# Orbital mass enhancement by an in-plane magnetic field

## Premises

**Student:** A magnetic field does no work on an electron, and a field lying in the plane of a quantum well sends no flux through that plane. How can it change the orbital levels of a dot in the well?

**Lecturer:** The Lorentz force couples the lateral motion to the vertical motion, and the vertical confinement can store energy. We shall turn that into a formula from five premises.

1. One electron of charge $-e$, with $e>0$, occupies one conduction valley and is described by an envelope function in a parabolic band. The growth direction is $z$. The mass is $m_t$ along $x$ and $y$ and $m_z$ along $z$, and both masses are constant in space.
2. The vertical potential is harmonic, $\tfrac12 m_z\omega_z^2z^2$.
3. The lateral potential $\tfrac12 m_t(\omega_x^2x^2+\omega_y^2y^2)$ is added to it, with $\omega_y<\omega_z$. Neither potential depends on the field, so $\omega_x$, $\omega_y$ and $\omega_z$ denote the frequencies at zero field.
4. The field is uniform, has magnitude $B$ and points along $x$, a principal axis of the lateral potential.
5. The model contains no coupling between valleys and no spin–orbit coupling. The Zeeman energy is then a constant for each spin direction. It cancels from the spacing between levels of the same spin, and we omit it.

**Student:** Then the field enters through a vector potential, and you have to choose one.

**Lecturer:** Take $\mathbf A=(0,-Bz,0)$. Its curl has the $x$ component $\partial_yA_z-\partial_zA_y=B$, and the other two components vanish. For charge $-e$ the kinetic momentum is $\mathbf p+e\mathbf A$, where $\mathbf p=-i\hbar\nabla$ is the canonical momentum. The Hamiltonian is

$$
H=\frac{p_x^2}{2m_t}+\frac{(p_y-eBz)^2}{2m_t}+\frac{p_z^2}{2m_z}+\frac12m_z\omega_z^2z^2+\frac12m_t\left(\omega_x^2x^2+\omega_y^2y^2\right). \tag{1}
$$

We define three abbreviations:

$$
\omega_c=\frac{eB}{\sqrt{m_tm_z}},\qquad \Omega^2=\omega_z^2+\omega_c^2,\qquad \eta=\frac{\omega_c^2}{\omega_z^2}. \tag{2}
$$

**Student:** Why the geometric mean of the masses in $\omega_c$? The electron moves in the plane, where its mass is $m_t$.

**Lecturer:** A field along $x$ turns the velocity in the $yz$ plane. Without any potential, the Lorentz force $-e\,\mathbf v\times\mathbf B$ gives $m_t\dot v_y=-eBv_z$ and $m_z\dot v_z=eBv_y$. Differentiate the first equation and insert the second, and you have $\ddot v_y=-e^2B^2v_y/(m_tm_z)$. So $\omega_c$ is the cyclotron frequency for this direction of the field.

## Free motion in the plane

**Student:** Equation (1) contains $m_t$ and $m_z$ and no third mass. Where is the enhanced one?

**Lecturer:** A mass is defined by the curvature of the energy as a function of momentum, so first switch off the lateral potential. Then $H$ contains neither $x$ nor $y$, and it commutes with $p_x$ and $p_y$. Its eigenfunctions can be chosen as

$$
\psi=\exp\!\left[\frac{i(p_xx+p_yy)}{\hbar}\right]\varphi(z),
$$

and $p_x$ and $p_y$ become numbers. Expand the second term of (1) and add the vertical potential. Since $e^2B^2/m_t=m_z\omega_c^2$, the two terms in $z^2$ combine:

$$
\frac{(p_y-eBz)^2}{2m_t}+\frac12m_z\omega_z^2z^2=\frac{p_y^2}{2m_t}-\frac{eBp_y}{m_t}\,z+\frac12m_z\Omega^2z^2 .
$$

The right side is a parabola in $z$. Setting its derivative to zero locates the minimum at

$$
z_0=\lambda p_y,\qquad \lambda=\frac{eB}{m_tm_z\Omega^2}. \tag{3}
$$

Completing the square gives $\tfrac12m_z\Omega^2(z-z_0)^2$ plus a remainder,

$$
\frac{p_y^2}{2m_t}-\frac12m_z\Omega^2z_0^2=\frac{p_y^2}{2m_t}\left(1-\frac{\omega_c^2}{\Omega^2}\right)=\frac{p_y^2}{2m_t}\,\frac{\omega_z^2}{\Omega^2}.
$$

The remainder has the form of a kinetic energy. We therefore write

$$
\frac{(p_y-eBz)^2}{2m_t}+\frac12m_z\omega_z^2z^2=\frac{p_y^2}{2m_{\rm eff}}+\frac12m_z\Omega^2(z-\lambda p_y)^2, \tag{4}
$$

with

$$
\boxed{\,m_{\rm eff}=m_t\,\frac{\Omega^2}{\omega_z^2}=m_t(1+\eta)=m_t\left[1+\frac{e^2B^2}{m_tm_z\omega_z^2}\right].} \tag{5}
$$

**Student:** But $p_y$ still sits inside the last term of (4). You cannot read off a mass while part of the momentum dependence is left over.

**Lecturer:** That term, together with $p_z^2/2m_z$, is a harmonic oscillator of frequency $\Omega$ centred on $z_0$. A translation along $z$ moves its eigenfunctions and leaves its eigenvalues unchanged, so they do not depend on $p_y$. The spectrum is

$$
E_n(p_x,p_y)=\hbar\Omega\left(n+\frac12\right)+\frac{p_x^2}{2m_t}+\frac{p_y^2}{2m_{\rm eff}},\qquad n=0,1,2,\dots \tag{6}
$$

Motion along the field keeps the mass $m_t$. Motion in the plane and perpendicular to the field has the mass $m_{\rm eff}$, which is the same in every subband $n$. We made no expansion in $B$ or in $p_y$, so (6) holds at any field within the premises.

## Objections to the new mass

**Student:** I distrust a mass defined through $p_y$, because the canonical momentum depends on the gauge. I could have put the zero of $\mathbf A$ at another height, say $z=a$.

**Lecturer:** Then $A_y=-B(z-a)$, and $p_y$ is replaced by $p_y+eBa$ in (1) and hence in (6). The minimum of the parabola moves and its curvature stays the same. We can also compute the velocity, which is the kinetic momentum divided by $m_t$ and does not depend on the gauge. Return to the original gauge. In any eigenstate of the displaced oscillator $\langle z\rangle=z_0$, and (3) gives $eB\lambda=\omega_c^2/\Omega^2$. The mean velocity along $y$ is therefore

$$
v=\frac{p_y-eBz_0}{m_t}=\frac{p_y}{m_t}\left(1-\frac{\omega_c^2}{\Omega^2}\right)=\frac{p_y}{m_{\rm eff}}. \tag{7}
$$

This equals the group velocity $\partial E_n/\partial p_y$ from (6). The energy of the motion along $y$ is $\tfrac12m_{\rm eff}v^2$, a relation between quantities that are independent of the gauge.

**Student:** That brings back my first objection. At a given speed the electron now has more energy than $\tfrac12m_tv^2$. If the field does no work, where is the extra energy?

**Lecturer:** In the vertical potential. Let $\kappa=m_z\omega_z^2$ be its spring constant. Insert $p_y=m_{\rm eff}v$ into (3) and use (5):

$$
z_0=\frac{eB\,m_{\rm eff}\,v}{m_tm_z\Omega^2}=\frac{eBv}{\kappa}.
$$

This is a balance of forces: the vertical Lorentz force $eBv$ equals the restoring force $\kappa z_0$. The displacement raises the mean vertical potential energy by $\tfrac12\kappa z_0^2$ above its value at $v=0$, and so

$$
\frac12m_tv^2+\frac12\kappa z_0^2=\frac12\left(m_t+\frac{e^2B^2}{\kappa}\right)v^2=\frac12m_{\rm eff}v^2. \tag{8}
$$

Whatever brings the electron to the velocity $v$ within its subband has to supply both parts, and the magnetic field supplies neither. Equation (8) also shows that the added mass is $e^2B^2/\kappa$. At a fixed spring constant it is independent of $m_z$, which appears in (5) because we describe the well by its frequency. As $\kappa\to\infty$ the added mass tends to zero, so your argument about the flux gives the right answer for a strictly two-dimensional electron.

**Student:** Let me try it another way. For a weak field I average (1) over the zero-field ground state of the well. The term linear in $z$ averages to zero, and the term in $z^2$ gives a constant. I find no change of mass at all.

**Lecturer:** Your average is first-order perturbation theory, and it misses a contribution of order $B^2$. The perturbation is

$$
-\frac{eBp_y}{m_t}\,z+\frac{e^2B^2}{2m_t}\,z^2 .
$$

With $\langle0|z^2|0\rangle=\hbar/(2m_z\omega_z)$, the second term gives your constant, $\hbar\omega_c^2/(4\omega_z)$. The first term is of order $B$, so it has to be taken to second order. It connects the ground state to the first excited state, which lies $\hbar\omega_z$ higher, with $|\langle1|z|0\rangle|^2=\hbar/(2m_z\omega_z)$. The matrix elements of $z$ from the ground state to all other states vanish. The second-order shift is

$$
-\left(\frac{eBp_y}{m_t}\right)^2\frac{\hbar}{2m_z\omega_z}\,\frac{1}{\hbar\omega_z}=-\eta\,\frac{p_y^2}{2m_t}.
$$

Now expand (6) for $n=0$ to order $B^2$. The zero-point energy $\tfrac12\hbar\Omega$ becomes $\tfrac12\hbar\omega_z+\hbar\omega_c^2/(4\omega_z)$, and the last term becomes $(1-\eta)\,p_y^2/2m_t$. Both corrections are reproduced. By freezing the vertical wave function you forbade the displacement $z_0$, and that displacement is the source of the added mass.

## The level spacing of the dot

**Student:** In a dot, $p_y$ is not conserved, and you treated it as a number. What entitles you to carry $m_{\rm eff}$ over?

**Lecturer:** Equation (4) involves $p_y$ and $z$, which commute, so it is also an identity between operators. Restore the lateral potential and introduce the coordinates

$$
z'=z-\lambda p_y,\qquad y'=y-\lambda p_z,
$$

keeping the momenta as they are. The shift of $y$ is needed to make the new coordinates commute with each other:

$$
[y',z']=-\lambda[y,p_y]-\lambda[p_z,z]=-i\hbar\lambda+i\hbar\lambda=0 .
$$

Because the momenta commute among themselves, $[y',p_y]=[z',p_z]=i\hbar$ and $[y',p_z]=[z',p_y]=0$. The transformation is therefore canonical. Substituting (4) and $y=y'+\lambda p_z$ into (1) gives

$$
H=H_x+\left[\frac{p_y^2}{2m_{\rm eff}}+\frac12m_t\omega_y^2y'^2\right]+\left[\frac{p_z^2}{2m_z}+\frac12m_z\Omega^2z'^2\right]+W, \tag{9}
$$

where

$$
H_x=\frac{p_x^2}{2m_t}+\frac12m_t\omega_x^2x^2,\qquad W=m_t\omega_y^2\left(\lambda y'p_z+\frac12\lambda^2p_z^2\right).
$$

Carrying the mass over to the dot means dropping $W$. Let us do that first and then bound the error.

**Student:** Even without $W$, I see no change. The spacing of an oscillator is $\hbar\omega$, whatever its mass.

**Lecturer:** The quantity that premise 3 holds fixed is the potential, and thus the spring constant $m_t\omega_y^2$. In the first bracket of (9) the kinetic term contains $m_{\rm eff}$, while the potential still contains $m_t$. The squared frequency is the spring constant divided by the mass, so the new frequency is

$$
\boxed{\,\tilde\omega_y=\sqrt{\frac{m_t\omega_y^2}{m_{\rm eff}}}=\frac{\omega_y}{\sqrt{m_{\rm eff}/m_t}}=\omega_y\,\frac{\omega_z}{\Omega}.} \tag{10}
$$

For $\eta\ll1$ this is $\tilde\omega_y\approx\omega_y(1-\eta/2)$, so the spacing starts to fall quadratically in $B$. The result concerns the lateral motion perpendicular to the field. The operator $H_x$ does not contain $B$ and commutes with the rest of (9), so the spacing along the field remains $\hbar\omega_x$.

## The error of the mass replacement

**Student:** You dropped $W$ without showing that it is small, and it couples the two brackets directly. It could undo your result.

**Lecturer:** The Hamiltonian is quadratic, so we can solve it with $W$ included. Go back to (1), leave $H_x$ aside and define

$$
Q=\frac{p_y}{\sqrt{m_t}\,\omega_y},\qquad P=-\sqrt{m_t}\,\omega_y\,y,\qquad Z=\sqrt{m_z}\,z,\qquad P_Z=\frac{p_z}{\sqrt{m_z}}.
$$

Here $[Q,P]=-[p_y,y]=i\hbar$ and $[Z,P_Z]=i\hbar$, and the two pairs commute with each other. The lateral potential along $y$ becomes $P^2/2$, and $(p_y-eBz)/\sqrt{m_t}$ becomes $\omega_yQ-\omega_cZ$. Hence

$$
H-H_x=\frac12\left(P^2+P_Z^2\right)+\frac12(\omega_yQ-\omega_cZ)^2+\frac12\omega_z^2Z^2 .
$$

These are two oscillators of unit mass, coupled through their coordinates $(Q,Z)$ by the force-constant matrix

$$
K=\begin{pmatrix}\omega_y^2&-\omega_y\omega_c\\-\omega_y\omega_c&\Omega^2\end{pmatrix}.
$$

The matrix is real and symmetric, so a rotation of $(Q,Z)$ diagonalises it. Applying the same rotation to $(P,P_Z)$ preserves the commutators and the sum $P^2+P_Z^2$. We are left with two independent oscillators whose squared frequencies are the eigenvalues of $K$. They satisfy

$$
(\omega^2-\omega_y^2)(\omega^2-\Omega^2)=\omega_y^2\omega_c^2, \tag{11}
$$

with the solutions

$$
\omega_\pm^2=\frac12\left[\Omega^2+\omega_y^2\pm\sqrt{(\Omega^2-\omega_y^2)^2+4\omega_y^2\omega_c^2}\right]. \tag{12}
$$

The full spectrum of (1) is thus

$$
E=\hbar\omega_x\left(n_x+\frac12\right)+\hbar\omega_-\left(n_-+\frac12\right)+\hbar\omega_+\left(n_++\frac12\right), \tag{13}
$$

with non-negative integers $n_x$, $n_-$ and $n_+$. At zero field the premise $\omega_y<\omega_z$ gives $\omega_-=\omega_y$ and $\omega_+=\omega_z$. Since $\Omega\ge\omega_z>\omega_y$, the square root in (12) stays positive at every field and the branches do not cross. The lateral spacing to compare with (10) is therefore $\hbar\omega_-$.

**Student:** I do not recognise (10) in that square root.

**Lecturer:** Use the determinant. The product of the eigenvalues is

$$
\omega_+^2\omega_-^2=\det K=\omega_y^2\Omega^2-\omega_y^2\omega_c^2=\omega_y^2\omega_z^2,
$$

which is independent of the field. Write $\omega_+^2=\Omega^2+\delta$. Then

$$
\omega_-=\frac{\omega_y\omega_z}{\omega_+}=\frac{\tilde\omega_y}{\sqrt{1+\delta/\Omega^2}}. \tag{14}
$$

The whole effect of $W$ on the spacing is contained in $\delta$. The square root in (12) is at least $\Omega^2-\omega_y^2$, so $\delta\ge0$. Inserting $\omega_+^2$ into (11) gives $\delta\,(\delta+\Omega^2-\omega_y^2)=\omega_y^2\omega_c^2$. Removing $\delta$ from the bracket cannot increase the left side, and therefore

$$
0\le\delta\le\frac{\omega_y^2\omega_c^2}{\Omega^2-\omega_y^2}.
$$

The function $(1+u)^{-1/2}$ is convex and lies above its tangent $1-u/2$ at $u=0$. For $u\ge0$ it is also at most 1. With $u=\delta/\Omega^2$, equation (14) yields

$$
0\le1-\frac{\omega_-}{\tilde\omega_y}\le\varepsilon,\qquad \varepsilon=\frac{\omega_y^2\omega_c^2}{2\Omega^2(\Omega^2-\omega_y^2)}. \tag{15}
$$

So $W$ cannot undo the reduction. It lowers the spacing further, by a fraction no larger than $\varepsilon$.

**Student:** That is not enough. At weak field the reduction is of order $B^2$, and so is your $\varepsilon$. An error that is small compared with the spacing could still be as large as the effect you claim.

**Lecturer:** Then we compare it with the effect. Let $B>0$ and put $r=\omega_z/\Omega<1$, so that $\tilde\omega_y=r\omega_y$. The claimed reduction is $\omega_y-\tilde\omega_y=(1-r)\,\omega_y$. The field factor in $\varepsilon$ obeys

$$
\frac{\omega_c^2}{\Omega^2}=1-r^2=(1-r)(1+r)\le2(1-r).
$$

Multiply (15) by $\tilde\omega_y$, insert this inequality, and use $\tilde\omega_y\le\omega_y$ and $\Omega\ge\omega_z$:

$$
\tilde\omega_y-\omega_-\le\tilde\omega_y\,\varepsilon\le(1-r)\,\omega_y\,\frac{\omega_y^2}{\omega_z^2-\omega_y^2}.
$$

Dividing by the reduction gives

$$
0\le\frac{\tilde\omega_y-\omega_-}{\omega_y-\tilde\omega_y}\le\frac{\omega_y^2}{\omega_z^2-\omega_y^2}. \tag{16}
$$

The field has dropped out of the bound. This fixes the meaning of weak lateral confinement: when $\omega_y^2\ll\omega_z^2$, equation (10) gives the reduction itself with a small relative error at every field. The mass (5) follows from the premises with the lateral potential switched off. The spacing (10) follows from all five premises and this one further condition.

The full spacing across the field falls below the mass formula, and the gap closes as the lateral confinement weakens. The figure shows $\omega_-/\omega_y$ from (12) against $\omega_c/\omega_z$ at the fixed ratios $\omega_y/\omega_z=3/4$, $1/2$ and $1/4$, together with $\tilde\omega_y/\omega_y$ from (10), which is the same for all three. At the ratio $1/4$ the two results can hardly be told apart, even where the field has more than halved the spacing.

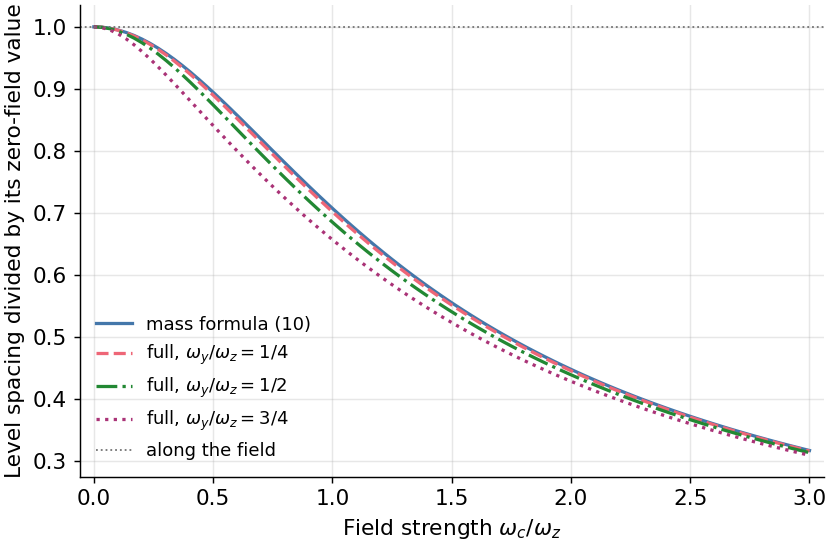

**Student:** Suppose the dot is round, with $\omega_x=\omega_y=\omega_0$. Then it has no preferred axis, and yet you say that one of its two lateral spacings falls while the other stays.

**Lecturer:** The field supplies the axis. In a round dot every direction in the plane is a principal axis, so we may lay $x$ along the field. At zero field the first excited level is an orbital doublet, with one quantum along $x$ or one along $y$. By (13), the first of these states stays $\hbar\omega_0$ above the ground state, while the second falls to $\hbar\omega_-$. The doublet splits by

$$
\Delta=\hbar(\omega_0-\omega_-)\approx\hbar\omega_0\left(1-\frac{1}{\sqrt{1+\eta}}\right), \tag{17}
$$

where (16) bounds the error of the last form. The lower member is the excitation perpendicular to the field. Turning the field in the plane turns that state with it and leaves $\Delta$ unchanged.

## Numerical illustration

**Student:** How large is the effect in a Si/SiGe well with $\hbar\omega_z$ = 20 meV at $B$ = 5 T?

**Lecturer:** We represent the well by a model with the assumed masses $m_t$ = 0.2 $m_e$ and $m_z$ = 0.9 $m_e$, where $m_e$ is the free-electron mass. The dot is round, with an assumed zero-field spacing $\hbar\omega_0$ = 1 meV. The results belong to this model.

| Quantity | Equation | Value |
|---|---|---|
| Cyclotron energy $\hbar\omega_c$ | (2) | 1.36 meV |
| Field parameter $\eta$ | (2) | 0.00465 |
| Subband spacing $\hbar\Omega$ | (2), (6) | 20.046 meV |
| Mass ratio $m_{\rm eff}/m_t$ | (5) | 1.00465 |
| Spacing along the field, $\hbar\omega_0$ | (13) | 1 meV |
| Spacing across the field from the mass, $\hbar\tilde\omega_y$ | (10) | 0.997681 meV |
| Spacing across the field with $W$ included, $\hbar\omega_-$ | (12) | 0.997676 meV |

**Student:** The cyclotron energy is larger than the lateral spacing. Does that not invalidate the mass replacement?

**Lecturer:** No step required $\omega_c$ to be small compared with $\omega_y$. The size of the effect is set by $\omega_c/\omega_z$, and the bound (16) by $\omega_y/\omega_z$. Here that bound is 0.251 %, and the two calculated spacings differ by 0.249 % of the reduction, which lies within it.

In this model the field raises the mass perpendicular to it by 0.465 % and lowers the corresponding level spacing by 0.232 %, while the spacing along the field is unchanged. The mass formula gives a doublet splitting of 0.002319 meV. The full solution gives $\Delta$ = 0.002324 meV, or $\Delta/h$ = 0.562 GHz.